# Power-law decay of natural occupations from the electron cusp

**Result.** Let $\Psi(\mathbf r_1,\mathbf r_2)$ be the spatial ground-state function of H⁻. Its natural occupations obey

$$n_k\simeq 2\left(\frac{J}{6\pi^2}\right)^{8/3}k^{-8/3},\qquad J=\int w^{3/4}\,d^3r,\qquad w(\mathbf r)=4\pi\,\Psi(\mathbf r,\mathbf r).$$

## Conventions and common premises

Atomic units; fixed point nucleus, $Z=1$; $u=|\mathbf r_1-\mathbf r_2|$. $\Psi$ is real, symmetric, positive and normalised to 1. As the kernel of an operator it has the expansion

$$\Psi(\mathbf r_1,\mathbf r_2)=\sum_k c_k\,\varphi_k(\mathbf r_1)\varphi_k(\mathbf r_2).$$

The spin-summed density matrix is $2\Psi^2$ (operator square), so $n_k=2c_k^2$ and $\sum_k n_k=2$. The index $k$ counts spatial orbitals by decreasing $|c_k|$, each degenerate partner separately. $N(x)$ is the number of $k$ with $|c_k|>x$.

**Cusp.** In relative and centre coordinates the kinetic energy is $-\Delta_u-\tfrac14\Delta_R$. Insert $\Psi(\mathbf r,\mathbf r)(1+\beta u)$. Since $\Delta u=2/u$, the $1/u$ terms cancel if $-2\beta+1=0$, so $\beta=\tfrac12$.

**P1, regularity.** With both electrons away from the nucleus, $\Psi=A+uB$ near $u=0$, with $A,B$ smooth. The cusp gives $B(\mathbf r,\mathbf r)=\tfrac12\Psi(\mathbf r,\mathbf r)$. For $u\ne0$ and both electrons off the nucleus, $\Psi$ is smooth.

**P2, cut-off.** Let $\Omega$ be the shell $\delta<r<1/\delta$ and $\Psi_\Omega$ the kernel restricted to $\Omega\times\Omega$. The number of singular values of $\Psi-\Psi_\Omega$ above $x$, times $x^{3/4}$, has a limit superior for $x\to0$ that vanishes as $\delta\to0$.

**P3, decay.** $\Psi(\mathbf r,\mathbf r)$ decays exponentially, so $J$ is finite. This follows from a ground-state energy below the threshold $-\tfrac12$, which the trial function in the last calculation proves.

Ky Fan's inequality, used below, reads $n(x+y;K+L)\le n(x;K)+n(y;L)$, where $n(x;K)$ counts the singular values of $K$ above $x$. With P2 it carries the law from $\Psi_\Omega$ to $\Psi$ as $\delta\to0$. It remains to show

$$N_\Omega(x)\simeq\frac{x^{-3/4}}{6\pi^2}\int_\Omega w^{3/4}\,d^3r\qquad(x\to0).\tag{1}$$

## Route 1: symbol and phase-space volume

1. From $\Delta u=2/u$ and $\Delta(1/u)=-4\pi\delta(\mathbf u)$ follows $\Delta^2u=-8\pi\delta(\mathbf u)$. For $k\neq0$ the Fourier transform of $u$ is therefore $-8\pi/k^4$ (here $k=|\mathbf k|$ is a wavenumber).

2. The singular part of $\Psi_\Omega$ is $uB$, with $B=\tfrac12\Psi(\mathbf r,\mathbf r)$ on the diagonal. Its principal symbol is
$$\sigma(\mathbf r,\mathbf k)=-\frac{4\pi\Psi(\mathbf r,\mathbf r)}{k^4}=-\frac{w(\mathbf r)}{k^4}.$$
The smooth part $A$ does not enter the principal symbol.

3. The Birman–Solomyak theorem covers operators of negative order, cut to a bounded region. It gives
$$N_\Omega(x)\simeq\frac{1}{(2\pi)^3}\,\mathrm{vol}\{(\mathbf r,\mathbf k):\mathbf r\in\Omega,\ |\sigma|>x\}.$$

4. At fixed $\mathbf r$ the condition is $k<(w/x)^{1/4}$, a ball of volume $\tfrac{4\pi}{3}(w/x)^{3/4}$. The prefactor is $\tfrac{4\pi}{3}/(2\pi)^3=1/(6\pi^2)$. This is (1).

## Route 2: Green function and Tauberian theorem

**Step 1: comparison operator.** For any $b>0$ let $D=(-\Delta+b^2)^2$. Its inverse has the kernel $e^{-bu}/(8\pi b)$. Set $w=0$ outside $\Omega$ and define the positive operator

$$T=w^{1/2}D^{-1}w^{1/2}.$$

Write $e^{-bu}=\cosh bu-\sinh bu$. The first term is smooth in $\mathbf u$; the second is $u$ times a smooth function. On the diagonal the coefficient of $u$ in $T$ is $-w/(8\pi)=-\tfrac12\Psi(\mathbf r,\mathbf r)$. Hence $L=\Psi_\Omega+T$ has a kernel "smooth $+\,uB'$" with $B'=0$ on the diagonal.

Third derivatives of $uB'$ grow at most as $1/u$, so they are square integrable on $\Omega\times\Omega$. Extend the kernel in $\mathbf r_1$ to a periodic box and keep the $m$ lowest Fourier modes. The squared Hilbert–Schmidt error is $O(m^{-2})$, and it bounds $m\,s_{2m}^2$ from above, where $s_j$ are the singular values of $L$. So $s_m=O(m^{-3/2})$, and $L$ has $O(x^{-2/3})$ singular values above $x$. By Ky Fan's inequality, $\Psi_\Omega$ and $T$ share the coefficient of $x^{-3/4}$.

**Step 2: trace.** Let $t_j$ be the positive eigenvalues of $T$ and $\mu_j=1/t_j$. For $z>0$,

$$T(1+zT)^{-1}=w^{1/2}(D+zw)^{-1}w^{1/2}.$$

With $G_z$ the kernel of $(D+zw)^{-1}$, the trace is

$$\sum_j\frac{1}{\mu_j+z}=\int_\Omega w(\mathbf r)\,G_z(\mathbf r,\mathbf r)\,d^3r.$$

**Step 3: local limit.** The diagonal value is a maximum over trial functions:

$$G_z(\mathbf r,\mathbf r)=\max_\varphi\frac{|\varphi(\mathbf r)|^2}{Q[\varphi]},\qquad Q[\varphi]=\int|(-\Delta+b^2)\varphi|^2+z\int_\Omega w\varphi^2 .$$

Fix $\mathbf r_0$ inside $\Omega$. Put $\kappa=(zw(\mathbf r_0)/4)^{1/4}$ and $\mathbf r=\mathbf r_0+\boldsymbol\rho/\kappa$. Then

$$D+zw=\kappa^4\left[\left(-\Delta_\rho+\frac{b^2}{\kappa^2}\right)^2+\frac{4w(\mathbf r)}{w(\mathbf r_0)}\right].$$

As $z\to\infty$ the bracket tends locally to $\Delta_\rho^2+4$. Compactly supported trial functions bound the limit of the maximum from below. Maximisers with bounded $Q$ are locally bounded in $H^2$, hence converge pointwise along subsequences, which bounds it from above. The limiting Green function is

$$g(\rho)=\frac{e^{-\rho}\sin\rho}{8\pi\rho}=\frac{1}{8\pi}-\frac{\rho}{8\pi}+\dots$$

Its linear term supplies the unit delta source, by $\Delta^2\rho=-8\pi\delta$. With the volume factor $\kappa^3$,

$$G_z(\mathbf r_0,\mathbf r_0)\simeq\frac{\kappa^3}{\kappa^4}\,g(0)=\frac{1}{8\pi\kappa}.$$

**Step 4: integration.** On $\Omega$, $w$ has a positive minimum. There the interpolation inequality $|\varphi(\mathbf r)|^2\le C\|\varphi\|_{H^2}^{3/2}\|\varphi\|_{L^2}^{1/2}$ gives $G_z(\mathbf r,\mathbf r)\le C'z^{-1/4}$. Dominated convergence then yields

$$\sum_j\frac1{\mu_j+z}\simeq\frac{z^{-1/4}}{4\sqrt2\,\pi}\int_\Omega w^{3/4}\,d^3r .$$

**Step 5: counting function.** By the Hardy–Littlewood–Karamata theorem for Stieltjes transforms, the number of $\mu_j<\mu$ is asymptotic to $C_\Omega\mu^{3/4}$, with

$$\frac34C_\Omega\int_0^\infty\frac{y^{-1/4}}{1+y}\,dy=\frac34\sqrt2\,\pi\,C_\Omega=\frac{1}{4\sqrt2\,\pi}\int_\Omega w^{3/4}\,d^3r .$$

So $C_\Omega=\frac{1}{6\pi^2}\int_\Omega w^{3/4}d^3r$. With $\mu=1/x$ this is (1).

## From the count to the occupations

Let $\delta\to0$ and set $N(|c_k|)\simeq k$:

$$|c_k|\simeq\left(\frac{J}{6\pi^2k}\right)^{4/3},\qquad n_k=2c_k^2\simeq2\left(\frac{J}{6\pi^2}\right)^{8/3}k^{-8/3}.$$

Summing the tail gives $\sum_{k>K}n_k\simeq\tfrac35\,a_n K^{-5/3}$, where $a_n=2(J/6\pi^2)^{8/3}$.

## Binding and a model coefficient

Take the model function $\Psi_m=N_0\,e^{-a(r_1+r_2)}(1+u/2)$, which has the cusp. Averages over the normalised weight $e^{-2a(r_1+r_2)}$ are

$$\langle u\rangle=\frac{35}{16a},\quad\langle u^2\rangle=\frac6{a^2},\quad\left\langle\frac1u\right\rangle=\frac{5a}8,\quad\left\langle\frac1{r_1}\right\rangle=a,\quad\left\langle\frac u{r_1}\right\rangle=\frac{15}8,\quad\left\langle\frac{u^2}{r_1}\right\rangle=\frac9{2a}.$$

The exponential has local energy $-a^2+(a-1)(1/r_1+1/r_2)+1/u$. The gradients of $1+u/2$ add $\tfrac14$. With $M=1+\frac{35}{16a}+\frac{3}{2a^2}$,

$$E(a)=-a^2+\frac1M\left[2(a-1)\left(a+\frac{15}8+\frac9{8a}\right)+\frac{5a}8+\frac54+\frac{35}{64a}\right].$$

The minimum lies at $a=$ 0.826, with $E=$ −0.5088 hartree. This is below $-\tfrac12$, the energy of a hydrogen atom and a distant electron at rest. By the variational principle the H⁻ ground state lies below the threshold too, as P3 needs.

The exponent $a$ is varied in the plot of $E(a)$, with $Z=1$ and the cusp factor $1+u/2$ held fixed. The curve lies below the threshold $-\tfrac12$ from $a=$ 0.723 to $a=$ 0.929, so any exponent between these values proves binding.

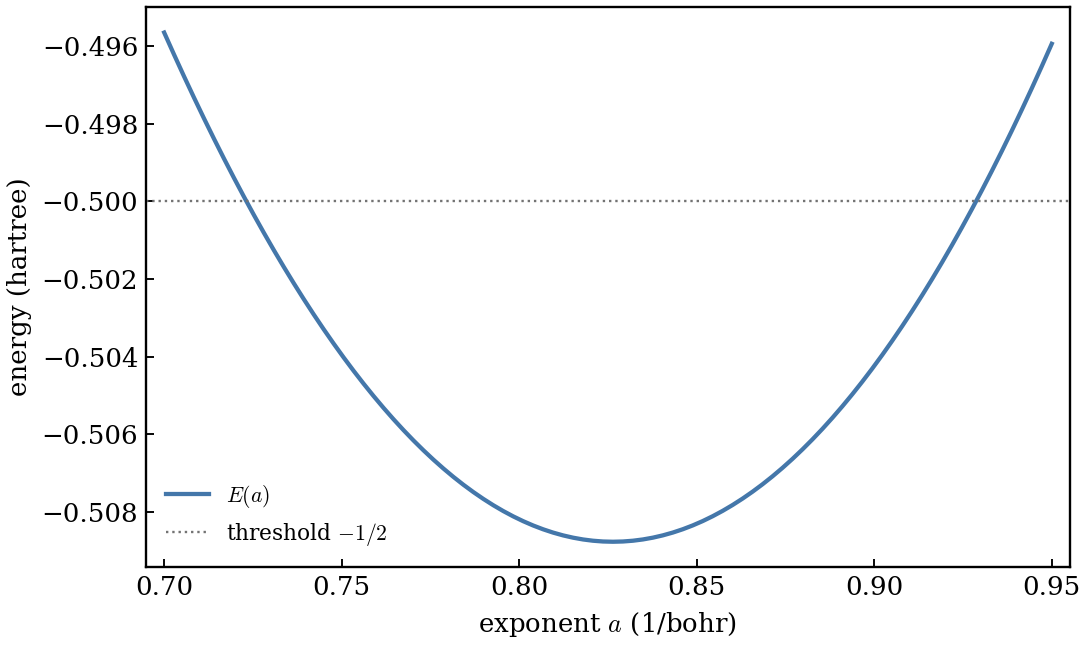

For the model function, $N_0=a^3/(\pi\sqrt M)$ and

$$J=(4\pi N_0)^{3/4}\int e^{-3ar/2}\,d^3r=(4\pi N_0)^{3/4}\,\frac{64\pi}{27a^3}.$$

| Quantity of the model function | Value |
|---|---|
| $J$ (atomic units) | 12.5 |
| coefficient of $k^{-4/3}$ in $\lvert c_k\rvert$ | 0.126 |
| coefficient $a_n$ of $k^{-8/3}$ in $n_k$ | 0.0318 |
| leading tail beyond $K=$ 100 orbitals, in electrons | 8.86 × 10⁻⁶ |

These coefficients belong to $\Psi_m$; the exponent $-8/3$ holds for $\Psi$ under P1–P3.

## What each route assumes

**Both routes:** P1, P2, P3 and the Coulomb cusp.

**Route 1:** the Birman–Solomyak theorem, which turns the principal symbol into a count. It uses no positivity of $\Psi(\mathbf r,\mathbf r)$: with $|\Psi(\mathbf r,\mathbf r)|$ in $w$, the volume argument is unchanged.

**Route 2:** $\Psi(\mathbf r,\mathbf r)>0$ on $\Omega$, so that $w^{1/2}$ is smooth there and $T$ is positive; the interpolation inequality on $\Omega$; and the Tauberian theorem. It uses no phase-space counting: the coefficient comes from the diagonal value of a Green function.